\paragraph{On the premises.}
Each of $M$ contacts absorbs a Poisson-distributed number $K$ of photons with the same mean $N$, independently of the other contacts. In the model resist a hole is missing when $K\le n$, and there is no other cause of failure. The threshold count $n$ need not be an integer. The threshold ratio is $r=n/N$, with $0<r<1$. One contact fails with probability
\begin{equation}\label{eq:sum}
p=\sum_{k=0}^{\lfloor n\rfloor}e^{-N}\frac{N^k}{k!},
\end{equation}
and the target for the expected number of missing holes is $Mp\le F$, with $0<F<M$.

The running case is a redundant memory layer that tolerates $F=100$ failures, taken as the budget for the expected number. The layer grows from $M_0=10^{9}$ to $M_1=10^{12}$ contacts at an assumed ratio $r=0.5$. All numerical results belong to this model.

\paragraph{On the exponent.}
For $s>0$ the quantity $e^{s(n-K)}$ is positive, and it is at least 1 whenever $K\le n$. Its mean therefore bounds $p$. The Poisson average of $e^{-sK}$ is $\exp[N(e^{-s}-1)]$, which gives the Chernoff bound
\begin{equation}
p\le\exp\left[sn+N(e^{-s}-1)\right].
\end{equation}
The exponent is convex in $s$ and has its minimum at $s=\ln(N/n)$, which is positive because $n<N$. Inserting this value,
\begin{equation}\label{eq:phi}
p\le e^{-\Phi(N,n)},\qquad \Phi(N,n)=N-n+n\ln\frac{n}{N}.
\end{equation}
The expected number of missing holes is thus at most $B=Me^{-\Phi}$, and the target is met if
\begin{equation}\label{eq:design}
\Phi(N,n)=\ln\frac{M}{F}.
\end{equation}
For the starting layer, with $n=rN$, the solution is $N_0=105.1$ and $n_0=52.5$.

\paragraph{A wrong attempt.}
The argument in this comment is wrong, and so is its answer. It runs: ``Keep the threshold ratio fixed and enlarge the array. To preserve \eqref{eq:design}, $\Phi$ must rise by $d\ln M$. Differentiating $\Phi$ with respect to $N$ gives
\begin{equation}\label{eq:fault}
d\ln M=d\Phi=\left(1-\frac{n}{N}\right)dN\qquad\text{(wrong at fixed $r$)}.
\end{equation}
Since $n/N=r$ is constant, this integrates to
\begin{equation}\label{eq:wrong}
N_{\mathrm w}=N_0+\frac{\ln(M/M_0)}{1-r}\qquad\text{(wrong)}.
\end{equation}
Each tenfold rise in $M$ costs $\ln 10/(1-r)=4.61$ photons per contact, so $N_{\mathrm w}=118.9$ suffices for the larger layer.''

\paragraph{The symptom.}
The attempt set out to keep $B=F$, so its answer can be checked by substitution. Putting $n=rN$ in \eqref{eq:phi} gives
\begin{equation}\label{eq:h}
\Phi(N,rN)=N\,h(r),\qquad h(r)=1-r+r\ln r.
\end{equation}
With \eqref{eq:wrong} and $M_0e^{-N_0h(r)}=F$, the bound becomes
\begin{equation}\label{eq:drift}
B_{\mathrm w}=Me^{-N_{\mathrm w}h(r)}=F\left(\frac{M}{M_0}\right)^{\gamma},
\qquad
\gamma=1-\frac{h(r)}{1-r}=\frac{-r\ln r}{1-r}>0.
\end{equation}
A quantity that was to stay constant grows as a power of the array size. Here $\gamma=0.693$, so the bound is multiplied by $4.93$ for each decade and reaches $1.20 \times 10^{4}$ at $M_1$.

An upper bound above $F$ does not by itself prove that the target is missed. The sum \eqref{eq:sum} settles the matter: with mean $N_{\mathrm w}$ and threshold $rN_{\mathrm w}$ it gives $M_1p=900$ expected missing holes, against a budget of $100$.

\paragraph{The faulty line.}
The fault is in \eqref{eq:fault}. The function $\Phi$ has two arguments, and its full differential is
\begin{equation}\label{eq:full}
d\Phi=\left(1-\frac{n}{N}\right)dN+\ln\frac{n}{N}\,dn.
\end{equation}
Keeping the first term alone sets $dn=0$, which holds the threshold \emph{count} fixed. The next step of the attempt treats the \emph{ratio} as fixed, which requires $dn=r\,dN$. For $r>0$ and $dN\ne0$ the two conditions contradict each other. The lost term is $r\ln r\,dN$. It is negative for a rising mean, because the threshold rises too and takes back part of the gain in $\Phi$.

\paragraph{What the faulty line describes.}
Equation \eqref{eq:fault} is correct for a resist whose threshold stays at $n_0$ while the exposure is raised. Solving $\Phi(N,n_0)=\ln(M_1/F)$ for that problem gives $N=118.1$. This lies below $N_{\mathrm w}$, since the slope $dN/d\ln M=1/(1-n_0/N)$ falls as $N$ grows, whereas \eqref{eq:wrong} keeps its initial value. The count $N_{\mathrm w}$ would therefore suffice for an unchanged threshold. Along that solution, however, the ratio $n_0/N$ drops from $0.5$ to $0.445$, contrary to the premise of fixed $r$.

\paragraph{The mended derivation.}
Insert $dn=r\,dN$ in \eqref{eq:full}:
\begin{equation}
d\ln M=d\Phi=(1-r+r\ln r)\,dN=h(r)\,dN,
\end{equation}
in agreement with \eqref{eq:h}. Since $h(1)=0$ and $h'(r)=\ln r<0$ on $0<r<1$, the function $h$ is positive there. The inequality $Me^{-Nh(r)}\le F$ can then be solved for $N$, and a sufficient condition for $Mp\le F$ is
\begin{equation}\label{eq:result}
N\ge N_*(M)=\frac{\ln(M/F)}{1-r+r\ln r}.
\end{equation}
At fixed $r$, each tenfold rise in $M$ adds to this sufficient count
\begin{equation}\label{eq:decade}
\Delta N=N_*(10M)-N_*(M)=\frac{\ln 10}{1-r+r\ln r}\approx\frac{2.303}{1-r+r\ln r}
\end{equation}
absorbed photons per contact. The increment depends on neither $M$ nor $F$: the tolerance $F$ sets the offset of $N_*$ as a function of $\ln M$ and leaves its slope unchanged. The threshold count must rise with the mean, by $r\,\Delta N$ per decade.

\paragraph{On the word ``sufficient''.}
The larger slope is a property of the Poisson sum as well as of its bound. For an integer threshold $n=rN\ge1$, keep the last term of \eqref{eq:sum} and use the Stirling inequality $n!\le e\sqrt{n}\,(n/e)^n$. Together with \eqref{eq:phi} this gives
\begin{equation}
\frac{e^{-Nh(r)}}{e\sqrt{rN}}\le p\le e^{-Nh(r)}.
\end{equation}
At such thresholds the target $Mp\le F$ requires
\begin{equation}
Nh(r)+1+\tfrac12\ln(rN)\ge\ln\frac{M}{F}.
\end{equation}
A mean somewhat below $N_*$ is thus not excluded. But $\ln(rN)/N$ tends to zero for large $N$, so a rule linear in $\ln M$ with a positive slope below $1/h(r)$ violates this requirement for large enough arrays. Rule \eqref{eq:wrong} is of that kind, because $h(r)<1-r$.

\paragraph{The size of the error.}
The mended cost per decade exceeds the wrong one by the factor
\begin{equation}
\frac{\Delta N}{\ln 10/(1-r)}=\frac{1-r}{1-r+r\ln r}>1.
\end{equation}
As $r\to1$, $h(r)$ behaves as $(1-r)^2/2$ and the factor diverges as $2/(1-r)$. In the memory layer $h(r)=0.153$, and a decade costs $15.0$ photons per contact instead of $4.61$, a factor of $3.26$. The table compares the three designs, each with $n=rN$ and with $Mp$ evaluated from \eqref{eq:sum}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Design & $M$ & $N$ & $n$ & bound $B$ & $Mp$\\
\hline
Starting layer & $10^{9}$ & $105.1$ & $52.5$ & $100$ & $7.4$\\
Enlarged, wrong & $10^{12}$ & $118.9$ & $59.4$ & $1.20 \times 10^{4}$ & $900$\\
Enlarged, mended & $10^{12}$ & $150.1$ & $75.0$ & $100$ & $8.8$\\
\hline
\end{tabular}
\end{center}

The wrong design falls short of \eqref{eq:result} by $31.2$ photons per contact, or $21$\% of the sufficient count. Its expected number of missing holes is $9.0$ times the budget.

The wrong rule \eqref{eq:wrong} and the mended rule \eqref{eq:result} are compared in the figure by the expected number of missing holes $Mp$ from \eqref{eq:sum}, as the layer grows from $10^{9}$ to $10^{12}$ contacts at $r=0.5$ and $F=100$. Under the wrong rule the bound rises as $M^{\gamma}$ and $Mp$ follows it upward through the budget, whereas the mended rule holds the bound at $F$ and keeps $Mp$ about an order of magnitude below it. The curves of $Mp$ are jagged because the sum gains a term each time the threshold $rN$ passes an integer.

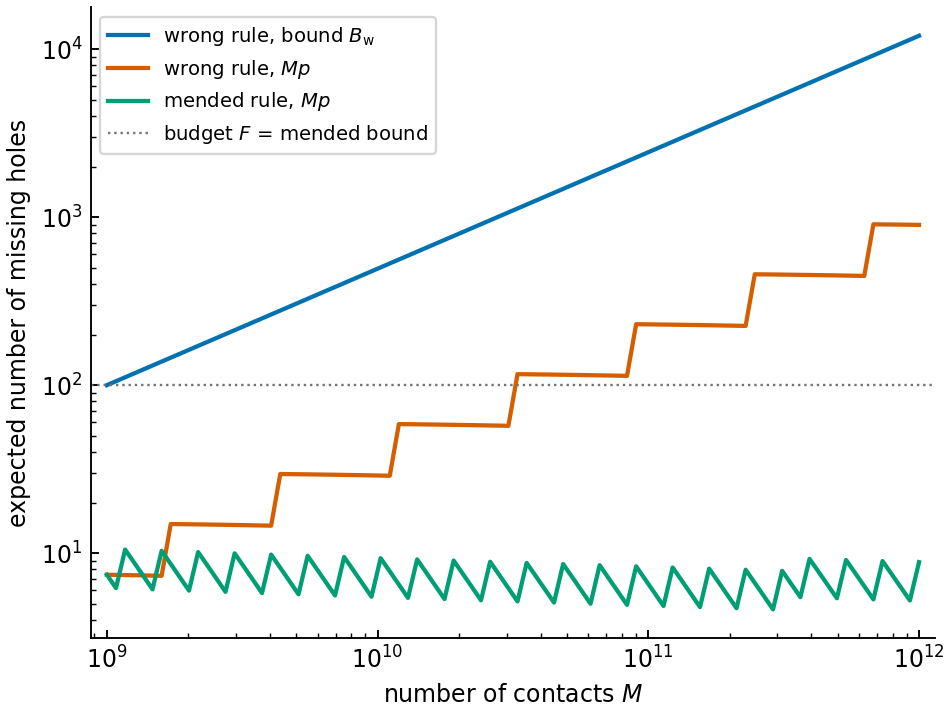

\paragraph{On independence.}
The expectation $Mp$ follows from adding the failure probabilities and does not use independence. Independence fixes the spread: the number $X$ of missing holes is binomial, with mean $\mu=Mp$ and variance $\mu(1-p)\le\mu$. For $\mu\ne F$, Chebyshev's inequality gives
\begin{equation}
P\bigl(|X-\mu|\ge|F-\mu|\bigr)\le\frac{\mu}{(F-\mu)^2}.
\end{equation}
In the wrong design $\mu>F$, and the probability that a layer stays within its $100$ tolerated failures is bounded by $0.14$\%. In the mended design $\mu<F$, and the probability that a layer exceeds them is bounded by $0.11$\%.